# Quadrature nodes for an abrupt step

In Boltzmann thermionic emission over a planar barrier, the conductance $G$ is proportional to $\int_0^\infty e^{-x}t(x)\,dx$. Here $x$ is the normal kinetic energy above the barrier top in units of $kT$, and $t$ is the transmission. Gauss–Laguerre quadrature converges at a rate set by the analytic form of $t$. For an abrupt potential step with equal masses, $t\propto\sqrt{x}$ near threshold.

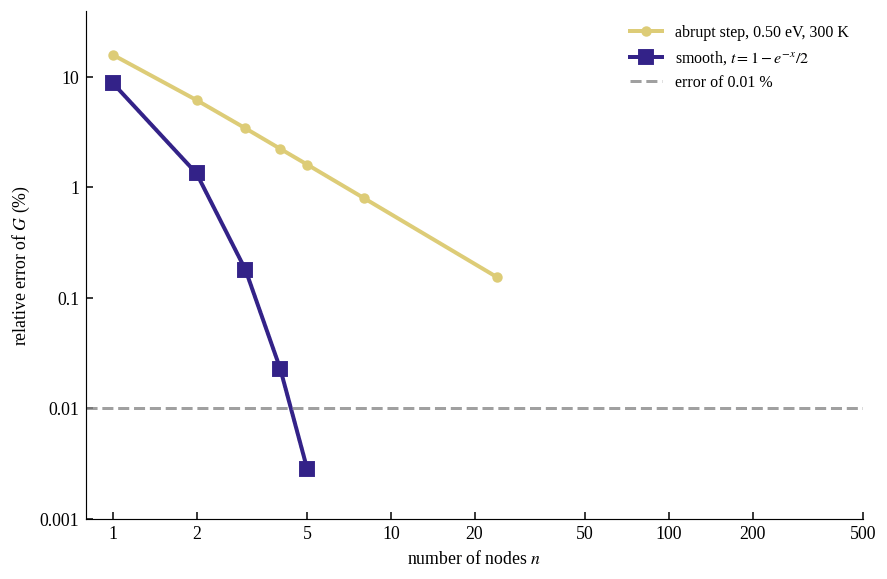

How many nodes would bring the step calculation down to the dashed line? The lowest node lies at $x\sim1/n$, and the threshold region below it contributes

$$\int_0^{1/n}\sqrt{x}\,dx\propto n^{-3/2}.$$

The last yellow segment has this slope. Read the error at its right-hand end, divide by the dashed level, and raise the ratio to the power $2/3$. This is the factor by which the 24 nodes must grow: about 6, giving roughly 150 nodes. Count the dark blue squares needed to pass the same line.

The difference is a matter of variable. With $x=q^2$, the step's integrand becomes smooth on $q\ge0$, and 32 Gauss–Legendre points on $0\le q\le7$ reach rounding accuracy.